# Asymptotic bias of well-tempered metadynamics

I want three things from well-tempered metadynamics along one collective variable: the long-time form of the bias potential, the distribution that the variable then follows, and the law by which the hills shrink. I state a deposition rule and an averaging premise, solve the resulting equation in closed form, and take the long-time limit with bounds on the remainder. A model of the gauche–trans conversion in butane then supplies numbers.

## Premises and notation

**P1. The system.** A classical system with coordinates $q$ and potential energy $U(q)$ is held at temperature $T$. I write $\beta=1/kT$, with $k$ the Boltzmann constant. The collective variable $s=S(q)$ is dimensionless and periodic with period $L$, and every integral over $s$ runs over one period. The free-energy profile $F(s)$ is defined by

$$e^{-\beta F(s)}=C\int dq\,\delta\big(s-S(q)\big)\,e^{-\beta U(q)}. \tag{1}$$

I take $F$ to be continuous and choose the constant $C$ so that its minimum is zero. Then $0\le F\le F_{\max}$, with $F_{\max}$ finite.

**P2. The deposition rule.** A bias $V(s,t)$ is added to $U$, starting from $V(s,0)=0$. At intervals $\tau$, a Gaussian hill of standard deviation $\sigma$ is centred on the current value $s(t)$. A hill placed at $s$ has the height

$$h(s,t)=w\,e^{-V(s,t)/E},\qquad E=k\,\Delta T, \tag{2}$$

where $w>0$ is the initial height and $\Delta T>0$ is a finite parameter with the dimension of temperature. A hill has the area $\sqrt{2\pi}\,\sigma h$, so the area deposited per unit time is $\omega e^{-V/E}$, with $\omega=\sqrt{2\pi}\,\sigma w/\tau$. My premise is the continuum form of this rule, in which the hills are narrow, low and frequent at fixed $\omega$:

$$\frac{\partial V(s,t)}{\partial t}=\omega\,e^{-V(s,t)/E}\,\delta\big(s-s(t)\big). \tag{3}$$

I read the delta function as the narrow limit of a normalised kernel, so that the ordinary rules of calculus in $t$ apply at each $s$.

**P3. Averaging.** With the bias frozen, the equilibrium weight of a configuration is $e^{-\beta[U(q)+V(S(q),t)]}$. When I insert this weight in the integral of (1), the delta function lets me take $e^{-\beta V}$ outside. The equilibrium density of $s$ under the bias is therefore

$$p(s,t)=\frac{e^{-\beta[F(s)+V(s,t)]}}{Z(t)},\qquad Z(t)=\int ds\,e^{-\beta[F(s)+V(s,t)]}. \tag{4}$$

I assume that the system equilibrates fast compared with the growth of the bias, and I express this by replacing $\delta(s-s(t))$ with its equilibrium average $p(s,t)$. Step 1 rests on P1 and P2; the later steps use P3 as well.

I define the bias factor $\gamma$ and a fraction $a$ by

$$\gamma=\frac{T+\Delta T}{T}>1,\qquad a=1-\frac1\gamma=\frac{\Delta T}{T+\Delta T}.$$

Since $\beta E=\Delta T/T=\gamma-1$, two identities follow:

$$\beta E=a\gamma,\qquad \frac1E+\beta=\beta\left(\frac{1}{\gamma-1}+1\right)=\frac{\beta}{a}. \tag{5}$$

## Step 1. The bias as a function of the histogram

The histogram of visits is the time spent per unit of $s$:

$$N(s,t)=\int_0^t dt'\,\delta\big(s-s(t')\big),\qquad \int ds\,N(s,t)=t. \tag{6}$$

The delta function in (3) is $\partial N/\partial t$. I multiply (3) by $e^{V/E}/E$, which turns the left side into a time derivative:

$$\frac{\partial}{\partial t}e^{V/E}=\frac{\omega}{E}\,\frac{\partial N}{\partial t}.$$

At $t=0$ I have $e^{V/E}=1$ and $N=0$. Integration gives $e^{V/E}=1+\omega N/E$, that is,

$$V(s,t)=k\Delta T\,\ln\!\left(1+\frac{\omega N(s,t)}{k\Delta T}\right). \tag{7}$$

The bias at a point is thus fixed by the time spent there, whatever the order of the visits. Under P3 I have $\partial N/\partial t=p$. The same integration goes through, and $p$ is normalised, so both (7) and the sum rule in (6) carry over to the averaged dynamics.

## Step 2. Solving the averaged equation

I replace the delta function in (3) by the density (4) and combine the two exponentials of $V$ with the second identity in (5):

$$\frac{\partial V}{\partial t}=\omega\,e^{-V/E}\,\frac{e^{-\beta(F+V)}}{Z(t)}=\frac{\omega}{Z(t)}\,e^{-\beta F}\,e^{-\beta V/a}. \tag{8}$$

Different values of $s$ are coupled through the single function $Z(t)$. Multiplying by $(\beta/a)\,e^{\beta V/a}$ gives

$$\frac{\partial}{\partial t}e^{\beta V/a}=\frac{\beta\omega}{a\,Z(t)}\,e^{-\beta F(s)}.$$

The right side is a function of $t$ times a function of $s$. I collect the time dependence in a dimensionless clock,

$$\theta(t)=\frac{\beta\omega}{a}\int_0^t\frac{dt'}{Z(t')}, \tag{9}$$

and integrate from $V=0$ to find $e^{\beta V/a}=1+\theta e^{-\beta F}$. Hence

$$V(s,t)=a\,kT\,\ln\!\left(1+\theta(t)\,e^{-\beta F(s)}\right). \tag{10}$$

Substituting this into (4) expresses the normalisation through the clock:

$$Z=\int ds\,e^{-\beta F}\left(1+\theta e^{-\beta F}\right)^{-a}. \tag{11}$$

## Step 3. Relating the clock to the time

The first identity in (5) says $a\,kT/E=1/\gamma$, so (10) gives $e^{V/E}=(1+\theta e^{-\beta F})^{1/\gamma}$. Comparison with (7) yields the histogram,

$$N=\frac{E}{\omega}\left[\left(1+\theta e^{-\beta F}\right)^{1/\gamma}-1\right].$$

Its integral over $s$ must equal $t$:

$$t=\frac{E}{\omega}\int ds\left[\left(1+\theta e^{-\beta F}\right)^{1/\gamma}-1\right]. \tag{12}$$

The right side vanishes at $\theta=0$ and increases strictly and without bound. Each $t\ge0$ therefore determines one value of $\theta$.

To confirm that this value obeys (9), I differentiate (12), using $1/\gamma-1=-a$ and $E/\gamma=a/\beta$:

$$\frac{dt}{d\theta}=\frac{E}{\gamma\omega}\int ds\,e^{-\beta F}\left(1+\theta e^{-\beta F}\right)^{-a}=\frac{a\,Z}{\beta\omega}.$$

This is the differential form of (9). Equations (10) and (12) thus solve (8) in parametric form. Step 2 showed that any solution starting from $V=0$ has this form, so the solution is unique.

Next I need the growth of $\theta$. For $x\ge0$,

$$x^{1/\gamma}\le(1+x)^{1/\gamma}\le1+x^{1/\gamma}.$$

The left inequality holds because the power is increasing. In the right one, the two sides agree at $x=0$, and for $x>0$ the derivative of $(1+x)^{1/\gamma}$ is the smaller because $1/\gamma-1<0$. I define

$$Z_\gamma=\int ds\,e^{-\beta F/\gamma},\qquad t_0=\frac{E\,Z_\gamma}{\omega},\qquad t_1=\frac{E\,L}{\omega}. \tag{13}$$

With $x=\theta e^{-\beta F}$ in (12), the two inequalities give $t_0\theta^{1/\gamma}-t_1\le t\le t_0\theta^{1/\gamma}$. Rearranged,

$$\frac{t}{t_0}\le\theta^{1/\gamma}\le\frac{t+t_1}{t_0}. \tag{14}$$

The ratio of the two bounds tends to one, so $\theta$ grows as $(t/t_0)^\gamma$.

## Step 4. The long-time bias

For $t>0$ I take the factor $\theta e^{-\beta F}$ out of the logarithm in (10):

$$V(s,t)=-a\,F(s)+c(t)+r(s,t), \tag{15}$$

$$c(t)=a\,kT\ln\theta=E\ln\theta^{1/\gamma},\qquad r(s,t)=a\,kT\ln\!\left(1+\frac{e^{\beta F(s)}}{\theta}\right).$$

The first term is independent of time, and the second is independent of $s$. I bound the third with $\ln(1+x)\le x$ and the lower bound in (14):

$$0<r\le a\,kT\,\eta,\qquad \eta=\frac{e^{\beta F_{\max}}}{\theta}\le e^{\beta F_{\max}}\left(\frac{t_0}{t}\right)^{\gamma}. \tag{16}$$

The remainder therefore vanishes uniformly in $s$. Because $\ln(1+x)/x\to1$ as $x\to0$, the product $t^\gamma r$ tends to $a\,kT\,e^{\beta F}t_0^\gamma$, so $t^{-\gamma}$ is its actual rate of decay. From here on, $O(t^{-\gamma})$ denotes a term bounded by a constant times $t^{-\gamma}$ at large $t$, uniformly in $s$.

To find the offset $c(t)$ to the same order, I introduce the normalised density

$$p_\gamma(s)=\frac{e^{-\beta F(s)/\gamma}}{Z_\gamma}$$

and write $\langle\cdots\rangle_\gamma$ for an average over it. Since $a/E=\beta/\gamma$, equation (15) gives $e^{V/E}=\theta^{1/\gamma}e^{-\beta F/\gamma}e^{r/E}$. By (7) the left side equals $1+\omega N/E$. Multiplying by $E/\omega=t_1/L$, I obtain

$$N+\frac{t_1}{L}=t_0\,\theta^{1/\gamma}\,p_\gamma\,e^{r/E}. \tag{17}$$

Integration over $s$ gives $t+t_1=t_0\theta^{1/\gamma}\langle e^{r/E}\rangle_\gamma$. By (16) the average is $1+O(t^{-\gamma})$, so

$$\theta^{1/\gamma}=\frac{t+t_1}{t_0}\left[1+O(t^{-\gamma})\right]. \tag{18}$$

Inserting this into $c(t)$, I reach the asymptotic bias:

$$\boxed{V(s,t)=-\left(1-\frac1\gamma\right)F(s)+k\Delta T\,\ln\frac{t+t_1}{t_0}+O(t^{-\gamma})} \tag{19}$$

The shape of the bias converges and cancels the fraction $1-1/\gamma$ of the free-energy profile. Its level keeps rising as $k\Delta T\ln t$.

## Step 5. The sampled distribution

By (15), the profile on which the variable moves is $F+V=F/\gamma+c+r$. The offset $c$ cancels between the numerator and the denominator of (4), leaving

$$p(s,t)=p_\gamma(s)\,\frac{e^{-\beta r}}{\langle e^{-\beta r}\rangle_\gamma}.$$

According to (16), both $e^{-\beta r}$ and its average lie between $e^{-a\eta}$ and $1$. Their ratio then lies between $e^{-a\eta}$ and $e^{a\eta}$, and

$$\boxed{p(s,t)=\frac{e^{-\beta F(s)/\gamma}}{Z_\gamma}\left[1+O(t^{-\gamma})\right]} \tag{20}$$

In the limit, each free-energy difference along $s$, including each barrier, is divided by $\gamma$. Since $\beta/\gamma=1/[k(T+\Delta T)]$, the limiting density has the Boltzmann form at the temperature $T+\Delta T$, with $F$ still the profile defined by (1) at $T$.

For the accumulated histogram, (17) and (18) give $N+t_1/L=(t+t_1)\,p_\gamma\,[1+O(t^{-\gamma})]$. Dividing by $t$,

$$\frac{N(s,t)}{t}=p_\gamma(s)+\frac{t_1}{t}\left(p_\gamma(s)-\frac1L\right)+O(t^{-\gamma}). \tag{21}$$

The normalised histogram has the same limit as the instantaneous density. Wherever $p_\gamma\ne1/L$ it approaches that limit as $1/t$, which is slower than $t^{-\gamma}$ because $\gamma>1$.

## Step 6. The hill height

By (2) and (7), $h=w/(1+\omega N/E)$, which I write as $h=w\,(t_1/L)/(N+t_1/L)$. The expression for $N+t_1/L$ found in Step 5 gives

$$\boxed{h(s,t)=\frac{w\,t_1}{L\,p_\gamma(s)\,(t+t_1)}\left[1+O(t^{-\gamma})\right]} \tag{22}$$

At each $s$ the height decays as $1/t$, with $t\,h\to w\,t_0\,e^{\beta F/\gamma}$. The hills are lowest where the visits are most frequent.

The mean height of the hills laid at time $t$ is the average of $h$ over $p$. Using (4), (10) and $a+1/\gamma=1$,

$$\bar h(t)=\int ds\,p\,h=\frac{w}{Z}\int ds\,\frac{e^{-\beta F}}{1+\theta e^{-\beta F}}. \tag{23}$$

At long times the factors $p_\gamma$ in (20) and (22) cancel in the product $p\,h$. The integral over $s$ supplies a factor $L$, so

$$\bar h(t)=\frac{w\,t_1}{t+t_1}\left[1+O(t^{-\gamma})\right],\qquad \lim_{t\to\infty}t\,\bar h=w\,t_1=\frac{k\Delta T\,L\,\tau}{\sqrt{2\pi}\,\sigma}. \tag{24}$$

The limiting coefficient contains neither the initial height $w$ nor the profile $F$.

The same cancellation gives the growth rate in (8):

$$\frac{\partial V}{\partial t}=\frac{\omega}{w}\,p\,h=\frac{E}{t+t_1}\left[1+O(t^{-\gamma})\right].$$

Its leading term is independent of $s$ and equals the derivative of the offset in (19). This is how the bias keeps rising while its shape settles.

## Step 7. Reading the free energy from the bias

Let $s_0$ be a point where $F=0$. Equation (19) leads me to define the estimate

$$\hat F(s,t)=-\frac{V(s,t)-V(s_0,t)}{a},$$

in which the offset cancels. From (15), $\hat F=F-[r(s,t)-r(s_0,t)]/a$, or

$$\hat F(s,t)=F(s)-kT\,\ln\frac{\theta+e^{\beta F(s)}}{\theta+1}. \tag{25}$$

Where $F>0$, the logarithm is positive, decreases with $\theta$ and increases with $F$. The estimate thus rises towards $F$ from below, and at a given time the deficit is largest at the highest point of the profile.

For a tolerance $d$ with $0<d<F(s)$, the condition $F-\hat F=d$ reads $\theta+e^{\beta F}=e^{\beta d}(\theta+1)$. Its solution is

$$\theta_d=\frac{e^{\beta F(s)}-e^{\beta d}}{e^{\beta d}-1}, \tag{26}$$

and (12) converts this into a time $t_d$.

Equations (8) to (26) hold under P1 to P3: a continuous profile on a finite period, a finite positive $\Delta T$, zero initial bias, continuum deposition, and averaging over the instantaneous equilibrium density.

## Illustration: gauche–trans conversion in a butane model

I take $s$ to be the C–C–C–C dihedral angle in radians, measured from the trans conformation, so that $L=2\pi$ and $s_0=0$. Energies are per mole, so the gas constant takes the place of $k$. The model profile is

$$F(s)=A_1(1-\cos s)+A_3(1-\cos3s),$$

with the assumed parameters $A_1$ = 2.5 kJ/mol and $A_3$ = 6.5 kJ/mol. The results below belong to this model.

With $\sin3s=\sin s\,(4\cos^2s-1)$, the derivative is

$$F'(s)=12A_3\sin s\,(\cos^2s-u^2),\qquad u^2=\frac14-\frac{A_1}{12A_3},$$

where I take $u>0$. On $0<s<\pi$ it changes from positive to negative at $\cos s_b=u$, the trans–gauche barrier. It changes back at $\cos s_g=-u$, the gauche minimum. The profile is even, so a second barrier and a second gauche minimum lie at $-s_b$ and $-s_g$.

Using $\cos3s=4\cos^3s-3\cos s$, I find $F(s_b)=A_1+A_3+8A_3u^3$ and $F(s_g)=A_1+A_3-8A_3u^3$. The barrier lies 62.2° from trans, at 14.29 kJ/mol. The gauche minimum lies 117.8° from trans, at 3.71 kJ/mol. The maximum, at $s=\pi$, is $F_{\max}=2(A_1+A_3)$ = 18.00 kJ/mol.

I set $T$ = 300 K and $\Delta T$ = 1200 K, so that $\gamma$ = 5 and $E$ = 9.98 kJ/mol. The hill parameters $w$ = 0.5 kJ/mol, $\sigma$ = 0.1 rad and $\tau$ = 1 ps fix the rate in the continuum rule at $\omega$ = 0.125 kJ/(mol ps). Quadrature of (13) gives $Z_\gamma$ = 3.30, $t_0$ = 262 ps and $t_1$ = 500 ps.

By (20), the barrier in $F+V$ tends to 2.86 kJ/mol. The density at the barrier top, relative to that at the trans minimum, rises from 0.00325 without bias to 0.318. I define the gauche fraction $P_g$ as the probability of $s_b<|s|\le\pi$. It is 0.3213 without bias and tends to 0.5991 under the bias.

To follow the approach to the limit I choose values of $\theta^{1/\gamma}$. I then compute $t$ from (12), the bias at trans from (10), the estimates from (25), the sampled $P_g$ from (4), and the mean height from (23). Energies in the table are in kJ/mol.

| $\theta^{1/\gamma}$ | $t$ (ns) | $V(0,t)$ | $\hat F(s_g)$ | $\hat F(s_b)$ | $P_g$ | $\bar h/w$ | $t_1/(t+t_1)$ |
|---|---|---|---|---|---|---|---|
| 2 | 0.125 | 6.98 | 3.46 | 8.47 | 0.545 | 0.704 | 0.799 |
| 3 | 0.328 | 10.97 | 3.67 | 12.26 | 0.578 | 0.553 | 0.604 |
| 5 | 0.820 | 16.06 | 3.71 | 14.06 | 0.595 | 0.372 | 0.379 |
| 10 | 2.13 | 22.97 | 3.71 | 14.28 | 0.599 | 0.190 | 0.191 |
| 40 | 10.0 | 36.81 | 3.71 | 14.29 | 0.599 | 0.0476 | 0.0476 |

The bias at trans keeps growing while the two estimates settle. In the last row, $V(0,t)$, $P_g$ and $\bar h$ agree with the leading terms of (19), (20) and (24) to better than one part in $10^4$.

The bias at the barrier top lags behind that at trans at first, and then the two rise in parallel, separated by $aF(s_b)$ = 11.4 kJ/mol. I plot the full solution (10) and the asymptote (19) at both points against $\theta^{1/\gamma}$, for $T$ = 300 K and $\gamma$ = 5, on a logarithmic axis that ends at $t$ = 10.0 ns. Both full curves lie close to their asymptotes from about $\theta^{1/\gamma}$ = 5, or $t$ = 0.820 ns, onwards.

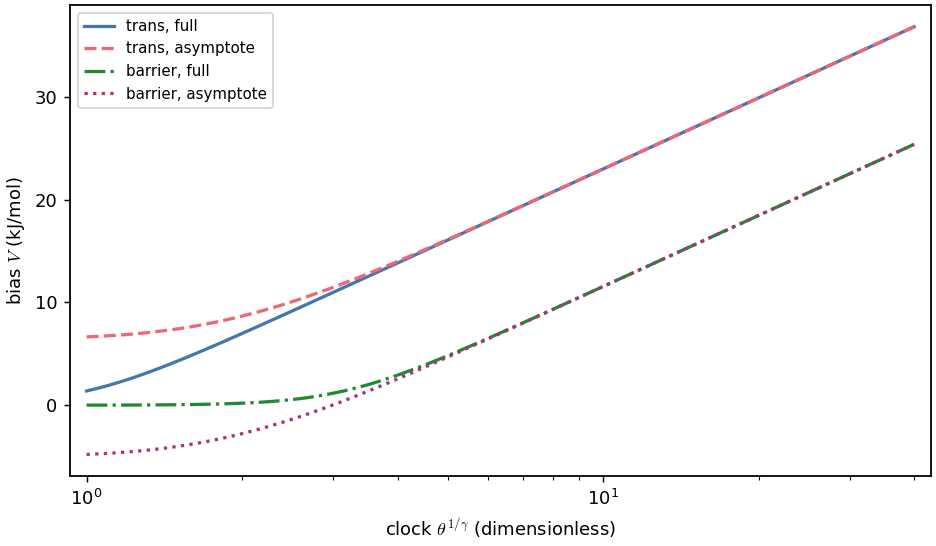

Finally I ask when the barrier estimate comes within $d$ = 0.1 kJ/mol of the model's barrier. Equation (26) gives $\theta_d$ = 7500, and (12) gives $t_d$ = 1.07 ns. At that time the mean hill height is 0.158 kJ/mol. The weight $e^{-\beta\hat F}=(1+\theta_d e^{-\beta F})/(1+\theta_d)$, once normalised, returns a gauche fraction of 0.3217, against the model's unbiased value of 0.3213.